Energy offset for arsenic in silicon: what a finite energy band does to the suppression of SiSiO⁻

In a silicon matrix that contains oxygen, ²⁹Si³⁰Si¹⁶O⁻ has the same nucleon number as ⁷⁵As⁻. If the mass filter does not separate the two, an energy offset can still reduce the molecular share, provided the molecular spectrum falls faster with energy. A simple formula for this reduction assumes that the spectrometer accepts every ion above the offset. In the example below, with an offset of 50 eV and a band width of 150 eV, the molecular-to-atomic ratio is 1.27 times what the formula predicts.

THE MODEL

E is the kinetic energy of an ion as it leaves the surface, before acceleration. The number of emitted ions per unit energy is taken as proportional to

E/(E + U)^(q+1), with U > 0 and q > 1.

This is the spectrum of the ions themselves, so any energy dependence of ionisation is already in it. The exponent q equals a for As⁻ and m for SiSiO⁻, with m > a. Both species share the same U. The offset changes which energies are accepted, and leaves emission unchanged.

WHERE THE ASSUMPTION ENTERS

The fraction of ions above an offset E0 is the integral of the spectrum from E0 to infinity, divided by the integral from 0 to infinity. With s = E + U, the first integral is

∫ (s − U) s^(−q−1) ds from U + E0 to ∞
= (U + E0)^(1−q)/(q − 1) − U (U + E0)^(−q)/q
= (U + q E0) / [q(q − 1)(U + E0)^q].

At E0 = 0 it equals U^(1−q)/[q(q − 1)]. The ratio is

F_q(E0) = U^(q−1) (U + q E0)/(U + E0)^q.

The offset therefore multiplies the ratio of SiSiO⁻ to As⁻ signal by

S_open = F_m(E0)/F_a(E0).

For E0 ≫ U this tends to (m/a)(U/E0)^(m−a), a power law in the offset.

The assumption is the upper limit of the integral. Infinity means that the band has no upper edge.

DROPPING IT

Let the spectrometer accept energies from E0 to E0 + W with equal transmission, and none outside. The width W stays fixed when the offset is changed, so the signal without offset comes from 0 to W. The signal of one species at offset E0, relative to its signal without offset, is

T_q = [F_q(E0) − F_q(E0 + W)] / [1 − F_q(W)].

The ratio of the two signals is now multiplied by S_band = T_m/T_a. The correction factor is

κ = S_band/S_open.

To find its first term, let W grow at fixed E0 and U. Both F_q(W) and F_q(E0 + W) then have the leading term q(U/W)^(q−1). For one species this gives

T_q ≈ F_q(E0) {1 − q(U/W)^(q−1) [1/F_q(E0) − 1]}.

The term 1/F_q(E0) is the loss at the upper edge with the offset on. The −1 is the loss that was already there without offset. Because m > a, the molecular correction vanishes faster than the atomic one as W grows. The atomic term remains, and since T_a stands in the denominator its sign changes:

κ ≈ 1 + a(U/W)^(a−1) [1/F_a(E0) − 1].

F_a(E0) is below 1 for any positive offset, so this first correction is positive. For a wide band, the offset increases the atomic loss at the upper edge more than the molecular loss, and the suppression becomes weaker.

For a = 2 the bracket equals E0²/[U(U + 2E0)], and the result is

κ ≈ 1 + 2E0²/[W(U + 2E0)].

When U ≪ E0 ≪ W, this becomes κ ≈ 1 + E0/W. The offset as a fraction of the band width then gives the relative correction directly.

HOW LARGE IT IS FOR As⁻ AGAINST SiSiO⁻

Take an offset of 50 eV and a band width of 150 eV. The spectral parameters are assumed: U = 5 eV for both ions, a = 2 for As⁻ and m = 4 for SiSiO⁻. The numbers that follow belong to this model and are not measured properties of silicon.

The open-ended formula gives S_open = 0.0161. The finite band gives S_band = 0.0205. The residual molecular share is thus 27.0 % higher than the formula predicts. The first correction alone gives 31.7 %.

The same offset with wider bands shows how the first correction approaches the full one:

W = 150 eV: first correction 31.7 %, full expression 27.0 %
W = 300 eV: first correction 15.9 %, full expression 14.9 %
W = 600 eV: first correction 7.94 %, full expression 7.73 %

In all three cases the first correction lies above the full value, and the gap shrinks as the band widens.

To express this as a detection background, assume that SiSiO⁻ mimics an arsenic concentration of 10¹⁸ cm⁻³ without offset. Let the arsenic sensitivity be calibrated again at each offset. The apparent concentration then scales with the suppression factor. At 50 eV the open-ended formula predicts a background of 1.61 × 10¹⁶ cm⁻³, while the band of 150 eV leaves 2.05 × 10¹⁶ cm⁻³.

WHAT SURVIVES AT LARGE OFFSET

The expansion above needs a band much wider than the offset. The opposite case, E0 much larger than both W and U, follows from the spectrum itself. Across the band the spectrum is then nearly constant, and the accepted fraction of all emitted ions tends to

W q(q − 1) U^(q−1)/E0^q.

Taking the ratio of the two species and dividing by the large-offset form of S_open gives

κ → [(m − 1)/(a − 1)] × [1 − F_a(W)]/[1 − F_m(W)].

This limit does not depend on E0. The finite band therefore leaves the exponent m − a of the power law unchanged and alters its prefactor. For the assumed parameters and W = 150 eV, the limiting factor is 2.81.

The offset E0 is varied in the plot of κ for bands of 150, 300 and 600 eV, with U = 5 eV, a = 2 and m = 4 held fixed. Each curve starts close to 1 and rises with the offset, and a wider band shifts the rise to larger offsets. At large offset the curve for W = 150 eV levels off towards its limiting factor, marked by the horizontal line.

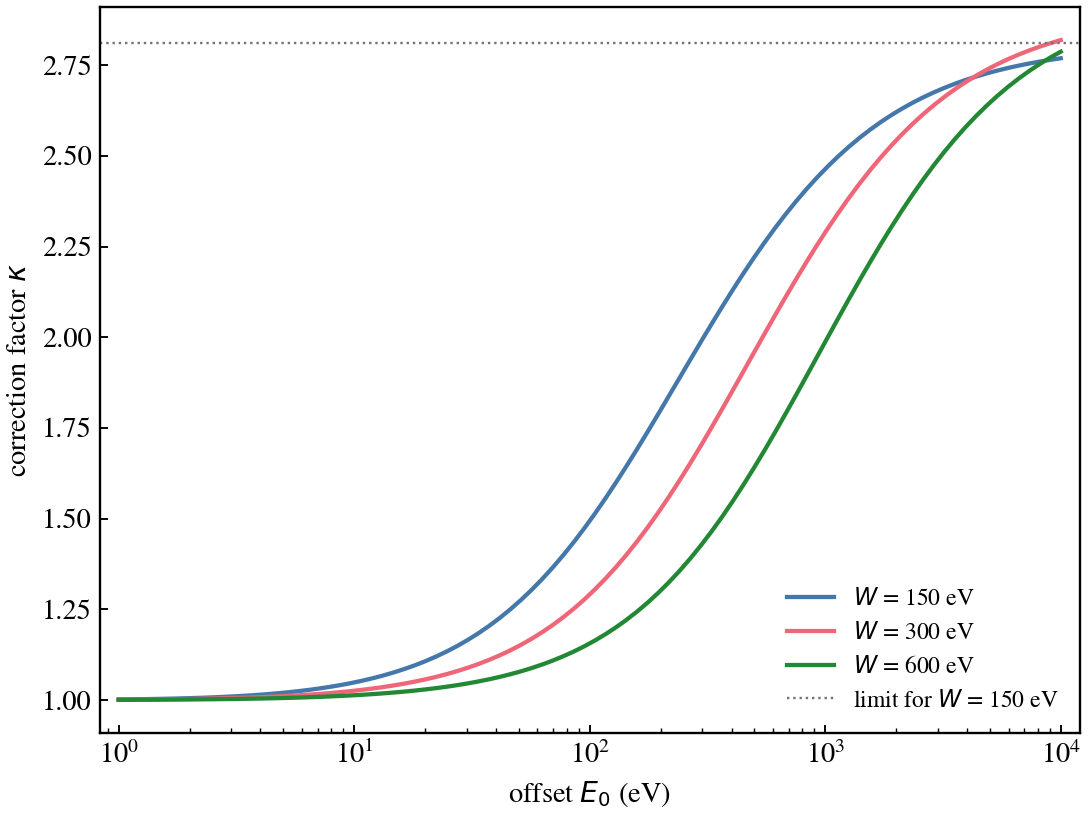

SETTING THE OFFSET WITH THE BAND INCLUDED

Let the target be the value of S_open at 50 eV. In the model with W = 150 eV, S_band reaches it at an offset of 58.1 eV instead of 50 eV. The As⁻ signal, relative to its value without offset, then falls from 13.4 % to 11.3 %. To choose an offset for a given band, solve T_m/T_a = target for E0, and read T_a at that offset as the price in arsenic signal.